# How do I get the precursor mole fraction from the speed of sound in a carrier gas?

## Question

A line feeding a vapour epitaxy reactor carries trimethylindium, $\mathrm{In(CH_3)_3}$, diluted in nitrogen at 300 K. I time an ultrasonic pulse across a cell of fixed length in this line, first with pure nitrogen and then with the mixture, and I want the mole fraction $x$ of the precursor.

If I hold $\gamma$ fixed in $c=\sqrt{\gamma RT/M}$, I get $\Delta c/c=-x(M_2-M_1)/(2M_1)$, where 1 is the carrier and 2 the precursor. But $\gamma$ depends on composition too. Should I average it by mole fraction? What is the correct first-order formula, how does it follow from the gas laws, and how small must $x$ be for me to use it?

## Answer

The quantities to average by mole fraction are the molar mass and the molar heat capacity; $\gamma$ is then formed from the averaged heat capacity. To first order in $x$, at fixed temperature, this gives

$$\frac{\Delta c}{c_1}=-\frac{x}{2}\left[\frac{M_2-M_1}{M_1}+\frac{R\,(C_2-C_1)}{C_1\,(C_1-R)}\right].$$

Your formula is the first term in the bracket. The steps below derive both terms, bound the error of the linearisation and invert the relation for finite $x$.

### Notation and premises

Index 1 denotes the carrier and index 2 the precursor. $M_i$ is a molar mass, $C_i$ a molar heat capacity **at constant pressure**, $R$ the gas constant and $T$ the absolute temperature. Both heat capacities exceed $R$. The sound speed is $c$ in the mixture and $c_1$ in the pure carrier at the same temperature, and $\Delta c=c-c_1$.

The result holds under four premises.

1. **Ideal mixture.** Both components are ideal gases and mix ideally. They do not react, associate or condense, so the number of molecules of each kind is conserved.
2. **Continuum without transport.** The gas moves with a single velocity field. Viscosity, heat conduction and interdiffusion are left out, so a moving parcel exchanges no heat and keeps its composition.
3. **Local equilibrium.** Every degree of freedom counted in $C_1$ and $C_2$, including molecular vibration, follows the local temperature throughout the acoustic cycle.
4. **Small plane waves.** The wave is a plane disturbance of a uniform gas at rest, and terms beyond first order in its amplitude are dropped.

### Step 1: Mass and heat capacity of the mixture

Take one mole of mixture, made of $1-x$ moles of carrier and $x$ moles of precursor. Masses add, so its molar mass is

$$M=(1-x)M_1+xM_2. \tag{1}$$

By Dalton's law the partial pressures add to $p=RT/v$, where $v$ is the molar volume. With the mass density $\rho=M/v$ this reads

$$p=\frac{\rho RT}{M}. \tag{2}$$

An ideal mixture has no enthalpy of mixing, so its molar enthalpy is the sum of the enthalpies of its components, each a function of temperature. Differentiating that sum with respect to $T$ gives

$$C=(1-x)C_1+xC_2. \tag{3}$$

The molar internal energy is the molar enthalpy minus $pv=RT$. The heat capacity at constant volume is therefore $C-R$, and the ratio of heat capacities is

$$\gamma=\frac{C}{C-R}. \tag{4}$$

Equation (4) gives $1/(\gamma-1)=(C-R)/R$, which is linear in $x$ by (3). The mixing rule for $\gamma$ is thus

$$\frac{1}{\gamma-1}=\frac{1-x}{\gamma_1-1}+\frac{x}{\gamma_2-1},\qquad \gamma_i=\frac{C_i}{C_i-R}.$$

### Step 2: Compression of a parcel

By premise 2 a parcel receives no heat and keeps its value of $x$. By premise 3 its molar internal energy changes by $(C-R)\,dT$. The first law then reads

$$(C-R)\,dT=-p\,dv.$$

Insert $p=RT/v$, and use $dv/v=-d\rho/\rho$, which holds because $M$ is constant in the parcel:

$$\frac{dT}{T}=\frac{R}{C-R}\,\frac{d\rho}{\rho}.$$

The logarithmic differential of (2) at constant $M$ is $dp/p=d\rho/\rho+dT/T$. Eliminating $dT/T$ gives

$$\frac{dp}{p}=\left(1+\frac{R}{C-R}\right)\frac{d\rho}{\rho}=\gamma\,\frac{d\rho}{\rho},$$

and with $p/\rho=RT/M$,

$$dp=\frac{\gamma RT}{M}\,d\rho. \tag{5}$$

This is a relation between differentials, so the heat capacities may depend on temperature. They enter with their values at the temperature of the undisturbed gas.

### Step 3: The wave equation

Let $u(z,t)$ be the gas velocity along the direction of propagation $z$, with $t$ the time. Conservation of mass and Euler's equation for an inviscid fluid are

$$\frac{\partial\rho}{\partial t}+\frac{\partial(\rho u)}{\partial z}=0,\qquad \rho\left(\frac{\partial u}{\partial t}+u\frac{\partial u}{\partial z}\right)=-\frac{\partial p}{\partial z}.$$

Write $\rho=\rho_0+\tilde\rho$ and $p=p_0+\tilde p$, where $\rho_0$ and $p_0$ are the uniform undisturbed values. By premise 4 we drop products of the small quantities $\tilde\rho$, $\tilde p$ and $u$:

$$\frac{\partial\tilde\rho}{\partial t}+\rho_0\frac{\partial u}{\partial z}=0,\qquad \rho_0\frac{\partial u}{\partial t}=-\frac{\partial\tilde p}{\partial z}.$$

Every parcel starts from the same state, so (5) gives $\tilde p=(\gamma RT/M)\,\tilde\rho$ with one coefficient for the whole gas. Differentiate the first equation with respect to $t$ and the second with respect to $z$, and eliminate the mixed derivative of $u$:

$$\frac{\partial^2\tilde\rho}{\partial t^2}=\frac{\gamma RT}{M}\,\frac{\partial^2\tilde\rho}{\partial z^2}.$$

A profile that depends on $z-ct$ or on $z+ct$ solves this equation when

$$c^2=\frac{\gamma RT}{M}=\frac{C}{C-R}\,\frac{RT}{M}. \tag{6}$$

Frequency does not appear in (6), so a pulse travels at $c$ without changing shape. Pressure does not appear either. At a known temperature the sound speed therefore measures the mole fraction, and finding the partial pressure $xp_0$ requires a separate value of $p_0$.

### Step 4: First order in the mole fraction

Define three dimensionless constants of the gas pair,

$$a=\frac{M_2-M_1}{M_1},\qquad b=\frac{C_2-C_1}{C_1},\qquad g=\frac{C_2-C_1}{C_1-R}.$$

Equations (1) and (3) become

$$M=M_1(1+ax),\qquad C=C_1(1+bx),\qquad C-R=(C_1-R)(1+gx).$$

Divide (6) by its value at $x=0$ and the same temperature. The factor $RT$ cancels, leaving

$$f(x)\equiv\frac{c}{c_1}=\sqrt{\frac{1+bx}{(1+ax)(1+gx)}}. \tag{7}$$

With a prime denoting $d/dx$, the logarithmic derivative of (7) is

$$\frac{f'}{f}=-\frac12\left[\frac{a}{1+ax}+\frac{g}{1+gx}-\frac{b}{1+bx}\right]. \tag{8}$$

Since $f(0)=1$, the initial slope is $f'(0)=-K/2$ with $K=a+g-b$. The two heat capacity terms combine over a common denominator:

$$g-b=(C_2-C_1)\left(\frac{1}{C_1-R}-\frac{1}{C_1}\right)=\frac{R\,(C_2-C_1)}{C_1\,(C_1-R)}.$$

Because $\Delta c/c_1=f-1$, Taylor's theorem gives the result:

$$\boxed{\;\frac{\Delta c}{c_1}=-\frac{K}{2}\,x+O(x^2),\qquad K=\frac{M_2-M_1}{M_1}+\frac{R\,(C_2-C_1)}{C_1\,(C_1-R)}\;} \tag{9}$$

The first term of $K$ is the change of inertia: by (2), a heavier precursor raises the density at given pressure and temperature. The second is the change of stiffness. By Step 2, a larger heat capacity makes the temperature rise in a given compression smaller, and with it the pressure rise. For $M_2>M_1$ and $C_2>C_1$ both effects slow the wave.

Averaging $\gamma$ itself by mole fraction would replace the second term by

$$\frac{\gamma_1-\gamma_2}{\gamma_1}=\frac{R\,(C_2-C_1)}{C_1\,(C_2-R)}. \tag{10}$$

This is the correct term multiplied by $(C_1-R)/(C_2-R)$, so for $C_2\ne C_1$ that rule is wrong already at first order.

### Step 5: How small must the fraction be?

From here on take $M_2>M_1$ and $C_2>C_1$, so that $a>0$ and $g>b>0$. Abbreviate the three fractions in (8) as

$$A=\frac{a}{1+ax},\qquad G=\frac{g}{1+gx},\qquad B=\frac{b}{1+bx}.$$

They obey $A'=-A^2$, $G'=-G^2$ and $B'=-B^2$. Equation (8) says $f'=-\tfrac12(A+G-B)f$, and a second differentiation gives

$$f''=\left[\frac{(A+G-B)^2}{4}+\frac{A^2+(G-B)(G+B)}{2}\right]f.$$

On $0\le x\le1$ the functions $A$, $G+B$ and

$$G-B=\frac{g-b}{(1+gx)(1+bx)}$$

are positive and decreasing. It follows from (8) that $f$ decreases strictly, so each attainable sound speed belongs to one composition. It also follows that $f''$, which is built from sums and products of positive decreasing functions, is positive and decreasing. For $x>0$ it lies between zero and $f''(0)=2Q$, where

$$Q=\frac{K^2}{8}+\frac{a^2+g^2-b^2}{4}.$$

Taylor's theorem with the Lagrange remainder states that

$$f=1-\frac{K}{2}x+\frac{f''(\xi)}{2}x^2$$

for some $\xi$ between $0$ and $x$. The estimate obtained by solving the linear law (9) is therefore

$$x_{\rm lin}\equiv\frac{2(1-f)}{K}=x-\frac{f''(\xi)}{K}\,x^2,$$

and the bounds on $f''$ give

$$0<\frac{x-x_{\rm lin}}{x}<\frac{2Q}{K}\,x. \tag{11}$$

The linear law thus underestimates the fraction. Its relative error stays below a chosen tolerance $\varepsilon$ if $x\le\varepsilon K/(2Q)$.

### Step 6: Inversion without linearising

Put $y=f^2$ and clear the denominator in (7), which gives $y(1+ax)(1+gx)=1+bx$. Collecting powers of $x$ yields

$$y\,ag\,x^2+Px-(1-y)=0,\qquad P=y(a+g)-b.$$

For a mixture with $x>0$ we have $0<y<1$. The product of the two roots, $-(1-y)/(y\,ag)$, is then negative, so one root is positive and the other negative. The positive root, with its numerator rationalised, is

$$x=\frac{2(1-y)}{P+\sqrt{P^2+4y\,ag\,(1-y)}}. \tag{12}$$

As $y\to1$, $P$ tends to $K$ and $1-y=(1+f)(1-f)$ approaches $2(1-f)$, so (12) reduces to $x_{\rm lin}$.

### Step 7: From transit times to composition

Let $L$ be the path length in the gas. The transit times are $\tau_1=L/c_1$ for the pure carrier and $\tau=L/c$ for the mixture. The length cancels from their ratio, $f=\tau_1/\tau$. With the delay $\Delta\tau=\tau-\tau_1$,

$$x_{\rm lin}=\frac{2}{K}\,\frac{\Delta\tau}{\tau},\qquad y=\left(\frac{\tau_1}{\tau}\right)^2. \tag{13}$$

If the gas flows along the path at a uniform speed $U<c$, the derivation applies in its rest frame. The downstream and upstream times are then $\tau_\pm=L/(c\pm U)$. Since $\tfrac12(1/\tau_++1/\tau_-)=c/L$, their harmonic mean takes the place of $\tau$, and likewise for $\tau_1$.

Suppose next that the mixture is at $T+\Delta T$ while the carrier was timed at $T$, and that the heat capacities are constant over this interval. By (6) the speed ratio acquires a factor $\sqrt{1+\Delta T/T}$. To first order in $x$ and $\Delta T/T$ it equals $1-Kx/2+\Delta T/(2T)$, so an uncorrected temperature difference shifts the inferred fraction by

$$\delta x=-\frac{\Delta T}{KT}. \tag{14}$$

### Numerical illustration: trimethylindium in nitrogen

Take $T$ = 300 K, with molecular masses of 28.014 amu for $\mathrm{N_2}$ and 159.92 amu for $\mathrm{In(CH_3)_3}$. The heat capacities are assumed parameters of a model gas pair: $C_1/R$ = 3.5, the value for a classical rigid linear rotor, and a round $C_2/R$ = 15 for the precursor. The results below belong to this model.

The mass term is $a$ = 4.71. With $b$ = 3.29 and $g$ = 4.60, the heat capacity term is $g-b$ = 1.31. Together they give $K$ = 6.02, of which the heat capacity term supplies 22 %. The second-order coefficient is $Q$ = 12.7, so by (11) the linear law is good to 1 % of the reading for mole fractions up to 0.24 %.

Equation (6) gives $c_1$ = 353.1 m/s. Over a path of 10 cm the carrier transit time is $\tau_1$ = 0.2832 ms. Suppose the pulse arrives 1700 ns later when the precursor is present. Then $\Delta c/c_1$ = −0.597 %, and the four ways of evaluating this reading give:

| Evaluation | Mole fraction (%) | Relative deviation from (12) (%) |
|---|---|---|
| Quadratic inversion (12) | 0.1998 | 0 |
| Linear law (13) | 0.1981 | −0.833 |
| Linear law with $\gamma$ averaged, as in (10) | 0.2414 | 20.8 |
| Linear law with the mass term alone | 0.2534 | 26.8 |

The linear law falls short by 0.833 %, inside the bound of 0.840 % set by (11). Raising the assumed $C_2$ by $R$ would add $R^2/[C_1(C_1-R)]$ = 0.114 to $K$ and lower $x_{\rm lin}$ by 1.9 %. By (14), a mixture warmer than the reference by an unnoticed 0.1 K would lower the inferred fraction by 2.8 % of its value. At this composition each of these two changes is larger than the error of linearising.

The relative error of the inferred fraction is plotted against the true $x$ for the three linear laws, with the sound speed taken from (7) for the same model gas pair at fixed temperature. The error of (9) vanishes as $x\to0$ and stays between zero and the bound $-2Qx/K$ from (11), which reaches the tolerance of 1 % at the marked fraction of 0.24 %. Averaging $\gamma$ or keeping the mass term alone overestimates a small fraction by 22 % or 28 % even in the dilute limit; these two curves cross zero only where the wrong slope happens to cancel the error of linearising.

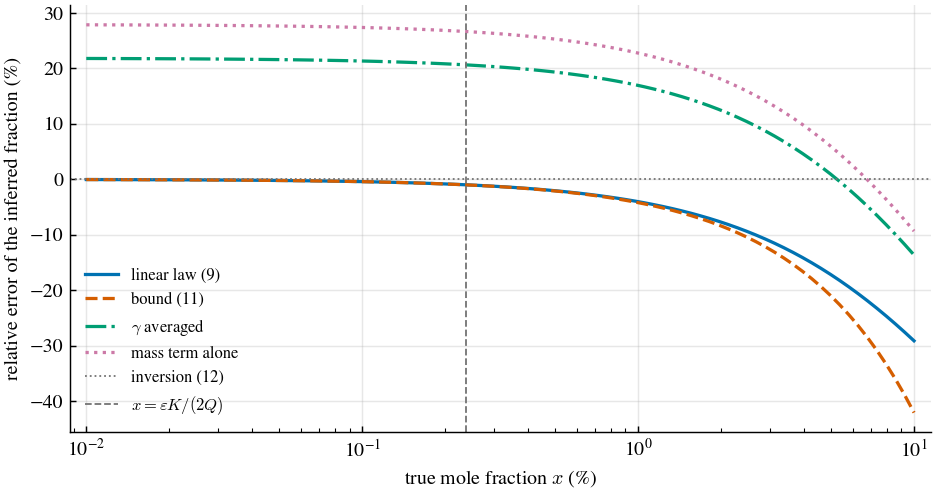

